Crossing of the Γ and satellite subbands in a nanosheet

Result

Take independent electrons in a film of thickness L with hard walls, a flat potential and parabolic, uncoupled valleys. The Γ valley is isotropic, with mass m_Γ. Ellipsoidal satellite valleys lie Δ > 0 above it in the bulk, with longitudinal and transverse masses m_l > m_t > m_Γ. The lowest Γ subband meets the lowest satellite subband at

L_c = πħ √[(1/m_Γ − 1/m_s)/(2Δ)], with 1/m_s = cos²θ/m_l + sin²θ/m_t. (1)

Here θ is the smallest angle between the film normal and a satellite axis. Below L_c the lowest subband is a satellite one, whose in-plane masses exceed m_Γ.

Question

A model nanosheet of the In₀.₅₃Ga₀.₄₇As kind has (001) faces and four satellites along ⟨111⟩, so cos²θ = 1/3. Its assumed parameters are Δ = 0.5 eV and, in free-electron masses, m_Γ = 0.04, m_t = 0.15 and m_l = 1.5. For this model r = m_Γ/m_s = 0.187 and L_c = 3.91 nm. How does L_c respond to each change alone?

(a) Δ rises by 20 %.
(b) m_Γ rises by 20 %.
(c) m_l doubles.
(d) The faces become (111).
(e) The Γ valley becomes nonparabolic, E(1 + αE) = ħ²k²/(2m_Γ), with an assumed α = 1 eV⁻¹ and k = π/L retained.

Reasoning

Confinement lifts Γ by K = π²ħ²/(2m_ΓL²) and the satellite by rK, so they meet at K_c = Δ/(1 − r). To first order,

δL_c/L_c = −δΔ/(2Δ) − [δm_Γ/m_Γ + m_Γ δ(1/m_s) + αK_c]/[2(1 − r)]. (2)

(a) A wider separation needs stronger confinement: L_c falls by about half the relative change.
(b) A heavier Γ subband climbs more slowly: L_c falls, to first order 1/(1 − r) times as much as in (a).
(c) The satellite climbs more slowly, so L_c grows, but little, because m_l supplies just 4.8 % of 1/m_s.
(d) One satellite now has θ = 0 and m_s = m_l. Most of its climb disappears, and L_c grows.
(e) Γ climbs by less than K, so L_c falls.

Calculation

The estimates follow from (2), the new thicknesses from (1) or, for (e), from (3) below.

| Case | Estimate (%) | New L_c (nm) | Calculated change (%) |
|---|---|---|---|
| (a) | -10.0 | 3.57 | -8.7 |
| (b) | -12.3 | 3.49 | -10.8 |
| (c) | +0.27 | 3.92 | +0.27 |
| (d) | +9.8 | 4.28 | +9.4 |
| (e) | -37.8 | 2.70 | -30.9 |

Every predicted sign holds, and (e) has the largest effect. Since 1/m_s > 0, no change of satellite masses or faces can raise L_c by more than (1 − r)^(−1/2) − 1 = 10.9 %.

The thickness L is varied in the plot of the lowest Γ and satellite subband minima, with Δ = 0.5 eV and the masses held at their assumed values. On thinning, the parabolic Γ level climbs faster than the satellite level of the (001) sheet and passes it at L_c = 3.91 nm. With (111) faces the satellite curve is flatter and the crossing moves out to 4.28 nm, whereas a nonparabolic Γ valley with α = 1 eV⁻¹ climbs much more slowly and meets the (001) satellite only at 2.70 nm.

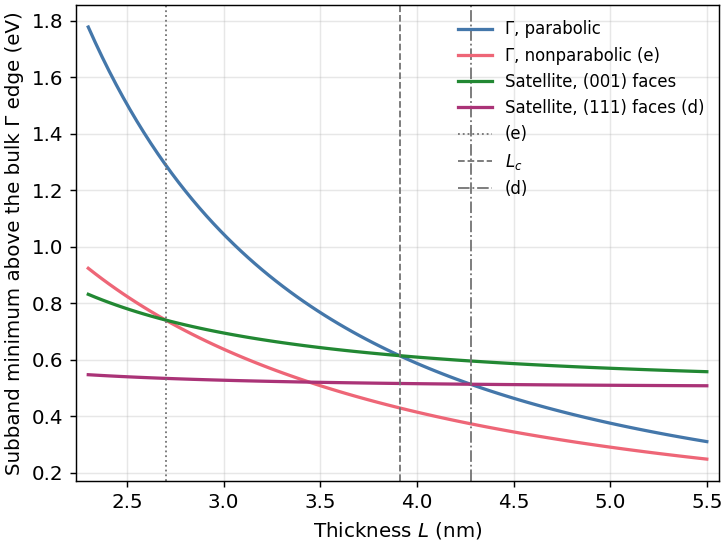

Proof

Put the walls at z = 0 and L and the valley axis in the xz plane. With the inverse mass tensor w, the kinetic operator is −(ħ²/2) Σ w_ij ∂_i∂_j, and w_zz = 1/m_s. Measure wave vectors from the valley centre. The envelope

ψ = exp[i(k_x x + k_y y − k_x z w_xz/w_zz)] sin(πz/L)

vanishes at both walls, has no node between them, and has the energy, counted from the bulk Γ edge,

E = Δ + (ħ²/2)[π²/(m_s L²) + k_x²/m_x + k_y²/m_t],

where m_x = m_l sin²θ + m_t cos²θ ≥ m_t > m_Γ. Its minimum, Δ + rK, is lowest for the smallest θ. The same solution with zero offset and isotropic mass m_Γ gives the Γ minimum K. Equating the two yields (1), whose logarithmic differential is (2) at α = 0.

In case (e), E = Δ + rK and E(1 + αE) = K combine into rαE² − (1 − r)E + Δ = 0. For (1 − r)² > 4rαΔ, as here, the first crossing on thinning is the smaller root E₁:

E₁ = 2Δ/[1 − r + √((1 − r)² − 4rαΔ)], L_c = πħ/√[2m_Γ E₁(1 + αE₁)]. (3)

To first order in α, δE = r δK and δE + αK_c² = δK, so δK = αK_c²/(1 − r). With L ∝ K^(−1/2), this gives the α term of (2).